# Minimum steric layer thickness for a dispersed abrasive

## Problem

Model silica abrasive particles are dispersed in water. Each is a sphere of radius $a$ that carries a layer of end-attached polyethylene glycol chains of thickness $\delta$. The layers act as hard walls, so the gap $h$ between two silica surfaces cannot fall below $2\delta$.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Silica core radius | $a$ | 40 nm | given |
| Temperature | $T$ | 298 K | given |
| Permitted well depth in units of $kT$ | $m$ | 1 | given |
| Layer thickness of a trial batch | $\delta_1$ | 2.5 nm | given |
| Hamaker constant, silica across water | $A$ | 8 × 10⁻²¹ J | assumed |
| Greatest chain length per repeat unit | $b$ | 0.35 nm | assumed |
| Atomic masses of C, H, O | | 12.011, 1.008, 15.999 amu | given |

Premises:

- The attraction is the non-retarded, pairwise additive van der Waals energy of the silica cores.
- The polymer layer has the same dispersion response as water, so it leaves $A$ unchanged.
- No other force acts between the particles at $h\ge 2\delta$.

Find

1. the layer thickness that keeps the well shallower than $m\,kT$ according to the thin-layer formula;
2. the smallest such thickness when the full sphere–sphere energy is used;
3. whether the trial batch meets the requirement;
4. the least number of repeat units in a chain that can span the layer of part 1.

## Solution: formulas and answers

The energy zero is at infinite separation, and the well depth $D$ is counted positive. For $\delta\ll a$,

$$D=\frac{Aa}{24\,\delta},\qquad \delta>\delta_0=\frac{Aa}{24\,m\,kT}.$$

For any $\delta/a$, with $s=2\delta/a$,

$$D=\frac{A}{6}f(s),\qquad f(s)=\frac{2}{s(s+4)}+\frac{2}{(s+2)^2}+\ln\frac{s(s+4)}{(s+2)^2}.$$

The condition $\delta>\delta_0$ is sufficient at every $\delta/a$. The smallest thickness in the full model, $\delta_*$, lies below $\delta_0$ and approaches it as $\delta_0/a\to0$.

| Part | Answer |
|---|---|
| 1 | $\delta_0$ = 3.24 nm |
| 2 | $\delta_*$ = 1.94 nm |
| 3 | The batch passes, with a well of 0.697 $kT$ |
| 4 | 10 repeat units |

These are results of the model, since they rest on the assumed $A$ and $b$.

## Derivation

### One molecule and one sphere

Let two molecules at distance $d$ have energy $-C/d^6$, let $\rho$ be their number density, and let $A=\pi^2\rho^2C$. These are effective quantities for silica across water.

Place a molecule at distance $R>a$ from the centre of a sphere. A shell of radius $t$ contributes, with $d^2=R^2+t^2-2Rt\cos\theta$ and hence $d\,\mathrm{d}d=Rt\sin\theta\,\mathrm{d}\theta$,

$$\int_0^\pi\frac{2\pi t^2\sin\theta\,\mathrm{d}\theta}{d^6}
=\frac{2\pi t}{R}\int_{R-t}^{R+t}\frac{\mathrm{d}d}{d^5}
=\frac{\pi t}{2R}\left[\frac{1}{(R-t)^4}-\frac{1}{(R+t)^4}\right]
=\frac{4\pi t^2(R^2+t^2)}{(R^2-t^2)^4}.$$

The last expression is the derivative of $\tfrac{4\pi}{3}t^3/(R^2-t^2)^3$ with respect to $t$. Integration from $0$ to $a$ gives the energy of the molecule:

$$u(R)=-\frac{4\pi\rho C}{3}\,\frac{a^3}{(R^2-a^2)^3}.$$

### Two spheres

Let the second sphere have its centre at distance $r=2a+h$ from the first. A spherical surface of radius $R$ about the first centre cuts the second sphere in a cap. The cap's half-angle obeys $\cos\theta=(R^2+r^2-a^2)/(2Rr)$, so its area is

$$2\pi R^2(1-\cos\theta)=\frac{\pi R}{r}\left[a^2-(r-R)^2\right].$$

Multiplying by $\rho\,u(R)$ and integrating gives

$$V=-\frac{4Aa^3}{3r}\,J,\qquad J=\int_{r-a}^{r+a}\frac{R\,[a^2-(r-R)^2]}{(R^2-a^2)^3}\,\mathrm{d}R.$$

Integrate by parts with $R/(R^2-a^2)^3=-\tfrac14\,\mathrm{d}(R^2-a^2)^{-2}/\mathrm{d}R$. The bracket vanishes at both limits, which leaves

$$J=\frac12\int_{r-a}^{r+a}\frac{r-R}{(R^2-a^2)^2}\,\mathrm{d}R.$$

The two antiderivatives needed are

$$\int\frac{R\,\mathrm{d}R}{(R^2-a^2)^2}=-\frac{1}{2(R^2-a^2)},\qquad
\int\frac{\mathrm{d}R}{(R^2-a^2)^2}=-\frac{R}{2a^2(R^2-a^2)}+\frac{1}{4a^3}\ln\frac{R+a}{R-a}.$$

At the limits, $R^2-a^2$ equals $r(r+2a)$ and $r(r-2a)$. Therefore

$$J=\frac12\left[\frac{r}{a(r^2-4a^2)}-\frac{2a}{r(r^2-4a^2)}+\frac{r}{4a^3}\ln\frac{r^2-4a^2}{r^2}\right].$$

Insert this in $V$ and split $8a^4/[r^2(r^2-4a^2)]=2a^2/(r^2-4a^2)-2a^2/r^2$. The result is Hamaker's formula for equal spheres:

$$V=-\frac A6\left[\frac{2a^2}{r^2-4a^2}+\frac{2a^2}{r^2}+\ln\frac{r^2-4a^2}{r^2}\right].$$

With $s=h/a$ and $r=a(s+2)$, this is $V=-\tfrac A6 f(s)$.

### The well lies at layer contact

Differentiation, with the three terms brought to a common denominator, gives

$$f'(s)=-\frac{64}{(s+2)^3\,s^2(s+4)^2}<0.$$

Thus $V$ rises with the gap, and its lowest permitted value is at $h=2\delta$. The depth is $D=\tfrac A6 f(2\delta/a)$. Since $f$ falls steadily from infinity at $s\to0$ to zero at $s\to\infty$, the equation $D=m\,kT$ has one root $\delta_*$, and $D<m\,kT$ holds precisely when $\delta>\delta_*$.

### The thin-layer formula and its direction of error

Put $x=4/(s+2)^2$, so that $0<x<1$ and $1-x=s(s+4)/(s+2)^2$. Then

$$\frac{1}{2s}-f(s)=\frac{1}{2(s+4)}-\frac x2-\ln(1-x).$$

Because $-\ln(1-x)>x$, the right side is positive, so $f(s)<1/(2s)$. For small $s$ the same identity yields

$$f(s)=\frac{1}{2s}+\ln s+\frac38+O(s).$$

The first term gives $V=-Aa/(12h)$. At $h=2\delta$ the depth is $Aa/(24\delta)$, and requiring it to be less than $m\,kT$ gives $\delta>\delta_0$. Since the full depth is smaller than $Aa/(24\delta)$, this condition is sufficient for every $\delta$, and $\delta_*<\delta_0$.

From $f(2\delta_*/a)=6m\,kT/A=a/(4\delta_0)$ it follows that

$$\frac{\delta_*}{\delta_0}=2s_*f(s_*),\qquad s_*=\frac{2\delta_*}{a},$$

which tends to 1 as $s_*\to0$. Also $\delta_0/a=A/(24\,m\,kT)$ does not contain the radius. The premise $\delta_0\ll a$ therefore means $A\ll24\,m\,kT$, and a larger sphere does not bring $\delta_*$ closer to $\delta_0$ in ratio.

## Numerical work

**Thermal energy.** At 298 K, $kT$ = 4.11 × 10⁻²¹ J.

**Part 1.** The thin-layer formula gives

$\delta_0$ = (8 × 10⁻²¹ J × 40 nm) / (24 × 1 × 4.11 × 10⁻²¹ J) = 3.24 nm.

The joules cancel and the length unit remains. The ratio $\delta_0/a$ is 0.0810.

**Part 2.** The full condition is $f(s_*)=6m\,kT/A$, and its right side is

6 × 1 × 4.11 × 10⁻²¹ J / (8 × 10⁻²¹ J) = 3.09.

The numerical root is $s_*$ = 0.0970. Hence

$\delta_*=as_*/2$ = 40 nm × 0.0970 / 2 = 1.94 nm.

The thin-layer value exceeds this minimum by a factor of 1.67. The difference comes from the terms after $1/(2s)$ in $f$, led at small $s$ by the logarithm.

**Part 3.** For the trial batch, $s_1=2\delta_1/a$ = 2 × 2.5 nm / (40 nm) = 0.125. The two estimates of the depth are

- thin-layer formula: $Aa/(24\delta_1)$ = 5.33 × 10⁻²¹ J = 1.30 $kT$;
- full formula: $\tfrac A6f(s_1)$ = 2.87 × 10⁻²¹ J = 0.697 $kT$.

The first exceeds the permitted 1 $kT$, and the second is below it. Failure of the sufficient condition does not prove failure of the requirement. The full formula decides the case within the stated premises: $\delta_*<\delta_1<\delta_0$, and the batch passes.

How thick must the layer be to keep the well within the permitted depth, and how far does the answer depend on the formula used? The plot shows $D/kT$ against $\delta$ from both formulas, with $a$ = 40 nm, $T$ = 298 K and $A$ = 8 × 10⁻²¹ J held fixed. The full curve reaches the permitted depth at a smaller thickness than the thin-layer curve, and the trial batch lies between the two crossings.

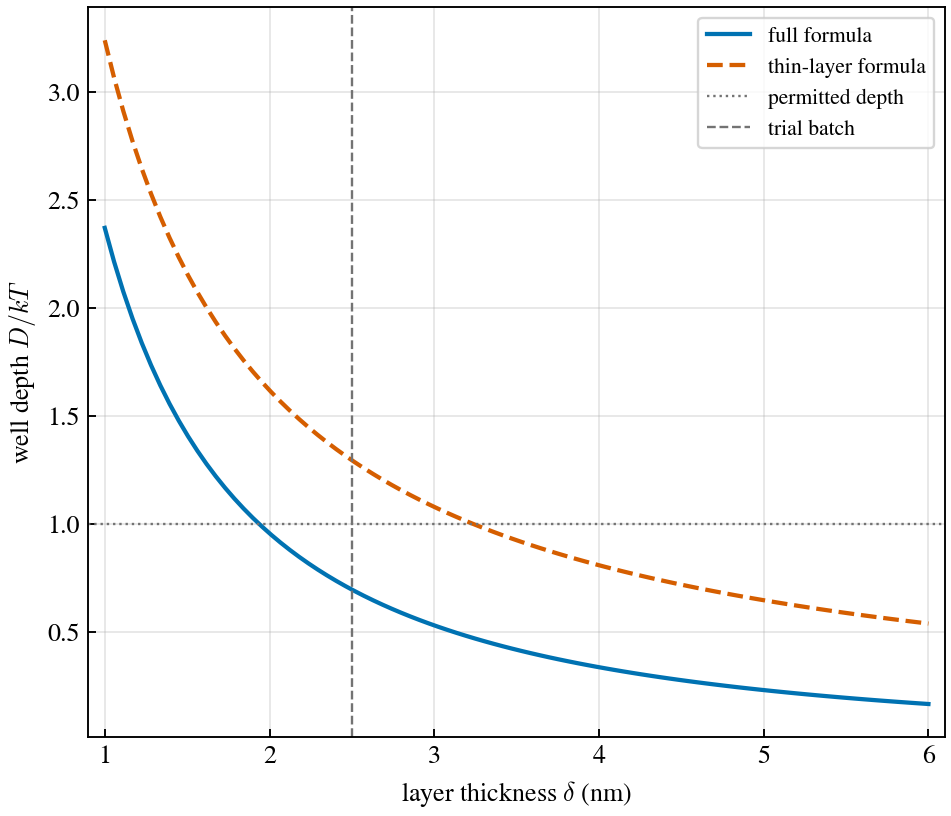

**Part 4.** A chain of $N$ repeat units attached at one end reaches at most $Nb$ from the surface, with the end groups given no length. To span $\delta_0$ it needs $N\ge\delta_0/b$:

3.24 nm / (0.35 nm) = 9.26, so $N$ is at least 10.

One repeat unit, C₂H₄O, has mass 2 × 12.011 amu + 4 × 1.008 amu + 15.999 amu = 44.053 amu. The repeat units of the shortest admissible chain therefore weigh 441 amu in total. This is a necessary condition on chain length; the hard-wall action of the layer remains a premise.